Dear colleague,

You asked how thick the wall between an up domain and a down domain is, what it costs per unit area, and how both change as the sample is warmed towards its transition. I answer for a model ferroelectric memory oxide with a second-order transition. The wall profile is a hyperbolic tangent, its thickness grows as $(T_c-T)^{-1/2}$, and its energy falls as $(T_c-T)^{3/2}$. I derive this twice: first from the balance of forces on the polarisation, then from a lower bound on the energy. Neither derivation uses the other.

## The model and the conventions

The oxide fills a capacitor whose plates are ideal, short-circuited electrodes. Its polar axis $z$ is normal to the plates. The polarisation has a $z$ component $P$ and no other, so it can reverse by passing through zero but cannot rotate. This is what the name Ising wall means. The wall is flat, contains the $z$ axis, and runs from one electrode to the other. The coordinate $x$ is measured along its normal, and $P$ depends on $x$ alone.

This geometry removes the electrostatic energy. The bound charge density inside the oxide is $-\partial P/\partial z=0$, and the electrodes compensate the bound charge at the two faces. With both plates at the same potential, the field in the oxide is zero.

The free energy per unit volume, measured from the state with $P=0$, is

$$F=\tfrac12\alpha P^2+\tfrac14\beta P^4+\tfrac12 g\,(P')^2,\qquad \beta>0,\quad g>0,$$

where the prime means $d/dx$. Strain does not appear as a separate variable. Below the transition temperature $T_c$ the coefficient $\alpha$ is negative, and I write $\alpha=-|\alpha|$.

In a uniform domain $P'=0$, and $F$ is least where $\alpha P+\beta P^3=0$ with $P\neq0$. This gives the two domain states $P=\pm P_s$ with

$$P_s^2=\frac{|\alpha|}{\beta},\qquad F(\pm P_s)=-\frac{\alpha^2}{4\beta}.$$

The wall energy $\sigma$ is the free energy per unit wall area in excess of that of a uniform domain. Subtracting the domain value from the local terms leaves a perfect square:

$$w(P)=\tfrac12\alpha P^2+\tfrac14\beta P^4+\frac{\alpha^2}{4\beta}=\tfrac14\beta\,(P_s^2-P^2)^2 .$$

Hence

$$\sigma[P]=\int_{-\infty}^{\infty}\left[\tfrac12 g\,(P')^2+w(P)\right]dx .$$

The profile must tend to $-P_s$ far to the left and to $+P_s$ far to the right. The opposite wall is its mirror image under $x\to-x$, which leaves $\sigma$ unchanged.

The two terms pull in opposite directions. The gradient term favours a slow change of $P$, while $w$ penalises every layer in which $P$ differs from $\pm P_s$. The thickness of the wall is their compromise.

## First derivation: balance of forces

**The equation for the profile.** Change $P$ by a small function $\eta(x)$ that vanishes outside a finite interval. To first order the energy changes by

$$\int\left[gP'\eta'+(\alpha P+\beta P^3)\,\eta\right]dx=\int\left[-gP''+\alpha P+\beta P^3\right]\eta\,dx ,$$

where the first term has been integrated by parts. In equilibrium this vanishes for every such $\eta$, so

$$gP''=\alpha P+\beta P^3 .$$

**A conserved quantity.** The right-hand side is $dw/dP$. Multiplying the equation by $P'$ therefore turns both sides into derivatives with respect to $x$, and

$$\tfrac12 g\,(P')^2-w(P)=K$$

with the same constant $K$ at every $x$. Far from the wall $w$ tends to zero, so $\tfrac12 g\,(P')^2$ tends to $K$, and $K$ cannot be negative. If $K$ were positive, the slope would keep one sign and stay away from zero far out, and $P$ would grow without limit. That contradicts its approach to $P_s$. So $K=0$: at each point of the wall the gradient energy density equals the local excess $w$.

**The sign of the slope.** With $K=0$,

$$(P')^2=\frac{\beta}{2g}\,(P_s^2-P^2)^2 .$$

Suppose $P$ reached $P_s$ at some finite $x$. Its slope there would be zero, as it is for the uniform domain $P=P_s$. Two solutions of the second-order equation that share value and slope at one point coincide, so the whole crystal would be a single domain. The same holds for $-P_s$. In a wall, therefore, $|P|<P_s$ at every finite $x$, and the slope never vanishes. Since $P$ rises from $-P_s$ to $+P_s$, the slope is positive:

$$P'=\sqrt{\frac{\beta}{2g}}\,(P_s^2-P^2).$$

**The profile.** Place $x=0$ where $P=0$ and separate the variables:

$$x=\sqrt{\frac{2g}{\beta}}\int_0^P\frac{dp}{P_s^2-p^2}=\sqrt{\frac{2g}{\beta P_s^2}}\;\operatorname{artanh}\frac{P}{P_s}.$$

Because $\beta P_s^2=|\alpha|$, this is

$$P=P_s\tanh\frac{x}{\delta},\qquad \delta=\sqrt{\frac{2g}{|\alpha|}} .$$

**The energy.** I now insert the profile into the two parts of $\sigma$. Both contain $\operatorname{sech}^4(x/\delta)$. With $t=\tanh(x/\delta)$,

$$\int_{-\infty}^{\infty}\operatorname{sech}^4\frac{x}{\delta}\,dx=\delta\int_{-1}^{1}(1-t^2)\,dt=\tfrac43\,\delta .$$

The gradient part is

$$\frac{gP_s^2}{2\delta^2}\cdot\frac{4\delta}{3}=\frac{2gP_s^2}{3\delta},$$

and the local part is

$$\frac{\beta P_s^4}{4}\cdot\frac{4\delta}{3}=\frac{\beta P_s^4\delta}{3}=\frac{2gP_s^2}{3\delta},$$

where the last step uses $\beta P_s^2=2g/\delta^2$. The two halves are equal, as $K=0$ requires, and their sum is

$$\sigma=\frac43\,\frac{gP_s^2}{\delta}=\frac{2\sqrt2}{3}\,\frac{g^{1/2}|\alpha|^{3/2}}{\beta}.$$

## Second derivation: a lower bound that is reached

I start again from $\sigma[P]$ and set no variation to zero. Take any continuous profile with a piecewise continuous slope that runs from $-P_s$ to $+P_s$. It may be too wide, too narrow, kinked, or even overshoot.

**Completing the square.** Define the mismatch

$$D(x)=P'-k\,(P_s^2-P^2),\qquad k=\sqrt{\frac{\beta}{2g}} .$$

Expanding $D^2$ shows that

$$\tfrac12 g\,(P')^2+\tfrac14\beta\,(P_s^2-P^2)^2=\tfrac12 g\,D^2+\sqrt{\frac{g\beta}{2}}\,(P_s^2-P^2)\,P' .$$

The last term is the derivative with respect to $x$ of

$$W(P)=\sqrt{\frac{g\beta}{2}}\left(P_s^2P-\tfrac13P^3\right).$$

Its integral depends on the two end values of $P$ and not on the path between them.

**The energy comes first.** Integrating over $x$ gives

$$\sigma[P]=\sigma_0+\tfrac12 g\int_{-\infty}^{\infty}D^2\,dx,$$

$$\sigma_0=W(P_s)-W(-P_s)=\frac43\sqrt{\frac{g\beta}{2}}\;P_s^3=\frac{2\sqrt2}{3}\,\frac{g^{1/2}|\alpha|^{3/2}}{\beta}.$$

The integral of $D^2$ is not negative. No profile that joins the two domains can therefore cost less than $\sigma_0$, and this is known before any profile has been found.

**The profile comes second.** The bound is reached if and only if $D=0$ along the whole profile, that is

$$P'=k\,(P_s^2-P^2).$$

The right-hand side is continuous, so a profile that reaches the bound has no kink. Such a profile crosses zero somewhere, and I put $x=0$ there. This nonlinear equation becomes linear through the function

$$y(x)=\exp\left(k\int_0^xP\,dx'\right),\qquad\text{so that}\qquad P=\frac{1}{k}\,\frac{y'}{y}.$$

Differentiating $y'=kPy$ once more gives

$$y''=(kP'+k^2P^2)\,y=k^2P_s^2\,y .$$

The definition also supplies the starting values $y(0)=1$ and $y'(0)=kP(0)=0$. The solution is $y=\cosh(kP_sx)$, and hence

$$P=P_s\tanh(kP_sx).$$

This function does run from $-P_s$ to $+P_s$, so the bound is reached. The length in the argument is

$$\delta=\frac{1}{kP_s}=\sqrt{\frac{2g}{\beta P_s^2}}=\sqrt{\frac{2g}{|\alpha|}} .$$

Since $\sqrt{g\beta/2}\,P_s=g/\delta$, the minimum energy can also be written $\sigma_0=\tfrac43\,gP_s^2/\delta$. Profile, thickness and energy agree with the first derivation.

**What a wrong profile costs.** The term with $D^2$ is the penalty for a departure from equilibrium. Two examples put it to work.

Stretch the tangent profile by a factor $\lambda$, so that $P=P_s\tanh(x/\lambda\delta)$. Then $D=(P_s/\delta)(1/\lambda-1)\operatorname{sech}^2(x/\lambda\delta)$, and the integral gives

$$\sigma(\lambda)=\frac{\sigma_0}{2}\left(\lambda+\frac1\lambda\right).$$

A wall forced to twice its equilibrium thickness, or to half of it, costs a quarter more than the minimum.

Next replace the tangent by a straight ramp, $P=P_sx/b$ for $|x|<b$ and $\pm P_s$ outside. With $u=x/b$, its energy is $gP_s^2/b+\tfrac14\beta P_s^4b\int_{-1}^{1}(1-u^2)^2\,du$. This is least at $b/\delta$ = 1.37, where it equals $\sqrt{6/5}\,\sigma_0$. Even the best ramp lies 9.54 % above the bound.

## Temperature dependence

So far the temperature has been fixed. Let the quadratic coefficient vary as $\alpha=a\,(T-T_c)$ with $a>0$, and let $a$, $\beta$ and $g$ not depend on temperature. For $T<T_c$,

$$P_s=\sqrt{\frac{a\,(T_c-T)}{\beta}},\qquad \delta=\sqrt{\frac{2g}{a\,(T_c-T)}},\qquad \sigma=\frac{2\sqrt2}{3}\,\frac{g^{1/2}a^{3/2}}{\beta}\,(T_c-T)^{3/2}.$$

The exponent of $\sigma$ can be read from $\sigma=\tfrac43gP_s^2/\delta$. The factor $P_s^2$ contributes one power of $T_c-T$, and $1/\delta$ contributes another half.

For numbers I take assumed parameters: $T_c$ = 450 K, $a$ = 10⁷ V m/(C K), $\beta$ = 4 × 10¹¹ V m⁵/C³ and $g$ = 10⁻⁹ V m³/C. They describe the model oxide and no particular material. The second temperature is chosen to lie four times closer to $T_c$ than the first.

| Quantity | at 350 K | at 425 K |
|---|---|---|
| $P_s$ (C/m²) | 0.0500 | 0.0250 |
| $\delta$ (nm) | 1.41 | 2.83 |
| $\sigma$ (mJ/m²) | 2.36 | 0.295 |

With a quarter of the distance to $T_c$, the polarisation is halved, the thickness is doubled, and the wall energy falls to one eighth.

The ratios of $\delta$, $P_s$ and $\sigma$ to their values at 350 K are plotted against temperature, with $T_c$, $a$, $\beta$ and $g$ held at the values assumed above. On warming towards $T_c$ the thickness rises ever more steeply, while the wall energy falls towards zero and stays below the polarisation curve.

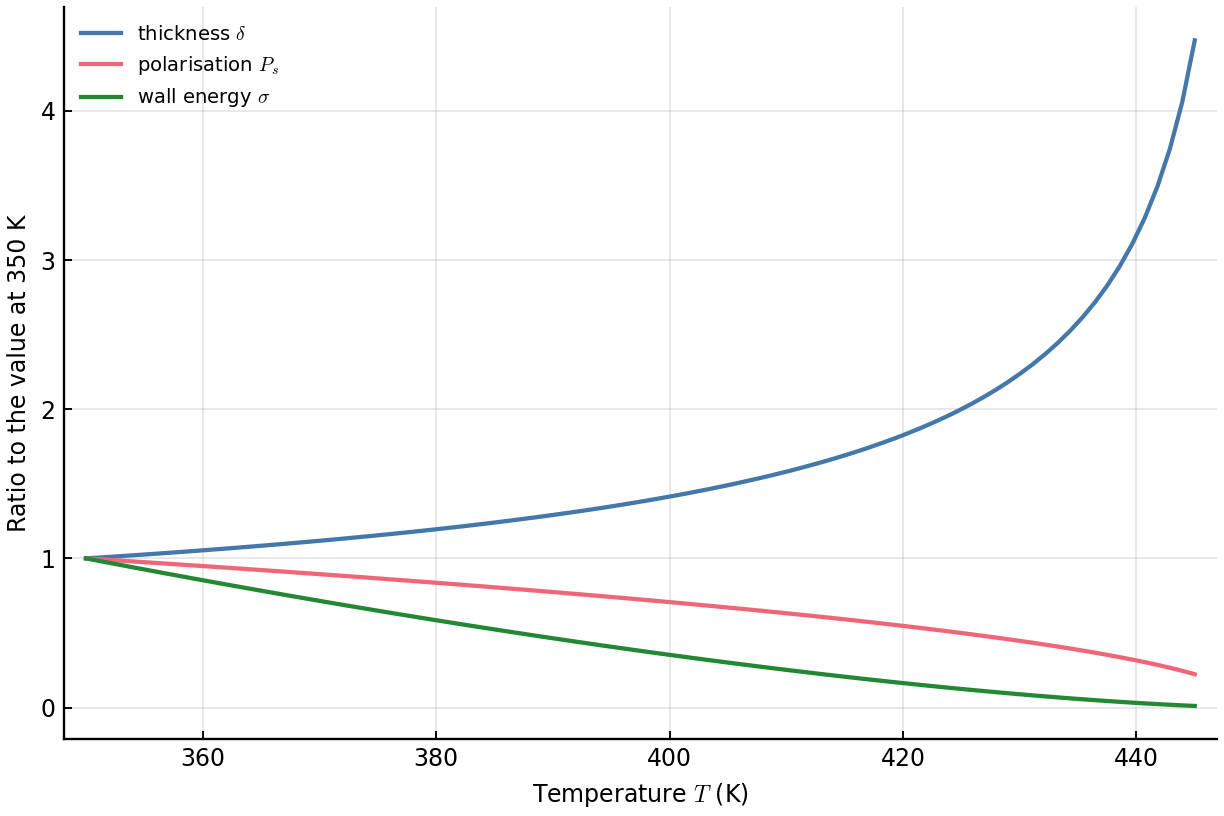

## Reading your data

**Which width?** My $\delta$ is the length inside the tangent, not the full width of the wall. The distance between the planes where $P=-P_s/2$ and $P=+P_s/2$ is $2\delta\operatorname{artanh}\tfrac12=\delta\ln3$. In the model oxide at 350 K this is 1.55 nm. The slab between $x=-\delta$ and $x=+\delta$ holds 92.2 % of the wall energy. Any width defined by fixed fractions of $P_s$ is a fixed multiple of $\delta$, so its exponent is the same.

**Which decay length?** Far to the right, $1-P/P_s$ approaches $2\exp(-2x/\delta)$. The polarisation therefore recovers over the length $\delta/2$. If you fit an exponential to the tail, double the fitted length before you compare it with $\delta$.

**Plots that do not need $T_c$ beforehand.** The formulas give

$$\frac{1}{\delta^2}=\frac{a}{2g}\,(T_c-T),\qquad \sigma^{2/3}\propto T_c-T,\qquad P_s^2=\frac{a}{\beta}\,(T_c-T).$$

Plotted against temperature, all three are straight lines that reach zero at the same point, and that point is $T_c$.

**A check between separate measurements.** The product

$$\frac{\sigma\delta}{P_s^2}=\frac43\,g$$

contains neither $\alpha$ nor $\beta$. In this model it stays constant on warming, although each of its three factors changes.

**A link to the dielectric response.** In a single domain under a field $E$ along $z$, equilibrium requires $E=\alpha P+\beta P^3$. The slope of this curve at $P=P_s$ and $E=0$ is

$$\kappa=\frac{dE}{dP}=\alpha+3\beta P_s^2=2|\alpha| .$$

Inserting $|\alpha|=\kappa/2$ gives $\delta=2\sqrt{g/\kappa}$ and $\sigma=\tfrac13\kappa P_s^2\delta$. The second form contains no gradient coefficient. A single-domain measurement of $\kappa$ and $P_s$, together with the wall thickness, therefore yields the wall energy.

## What each route assumes

**Both routes** share the model:

- The wall is flat, contains the polar axis, and has a polarisation with one component.
- The field is zero, because there is no bound charge inside the oxide and the electrodes are ideal and short-circuited.
- The free energy has the stated form with $\alpha<0$, $\beta>0$ and $g>0$, and without separate strain variables.
- $P$ is a continuous function of position, and the equilibrium profile is taken as the one that minimises $\sigma[P]$, without thermal fluctuations about it.
- The domains on either side are wide enough for $P$ to be taken to $\pm P_s$ at infinity.

The temperature laws need one more premise: $\alpha$ is linear in $T-T_c$, while $\beta$ and $g$ are constant.

**The balance of forces** assumes in addition that the profile is twice differentiable and that the energy is stationary. The conserved quantity exists because $F$ does not depend explicitly on $x$. Under these premises the tangent is the one stationary profile from $-P_s$ to $+P_s$, apart from a shift along $x$. Stationarity by itself does not tell a minimum from a saddle, so this route leaves stability open.

**The lower bound** assumes less about the profile: it must be continuous and have a piecewise continuous slope. It does not assume that the energy is stationary, or that a minimum exists. It does use the fact that the excess $w$ is a perfect square that vanishes in both domains. In return it proves that the tangent has the lowest energy of all admissible profiles that join the two domains, which settles the question left open by the first route.

With best regards,

your theorist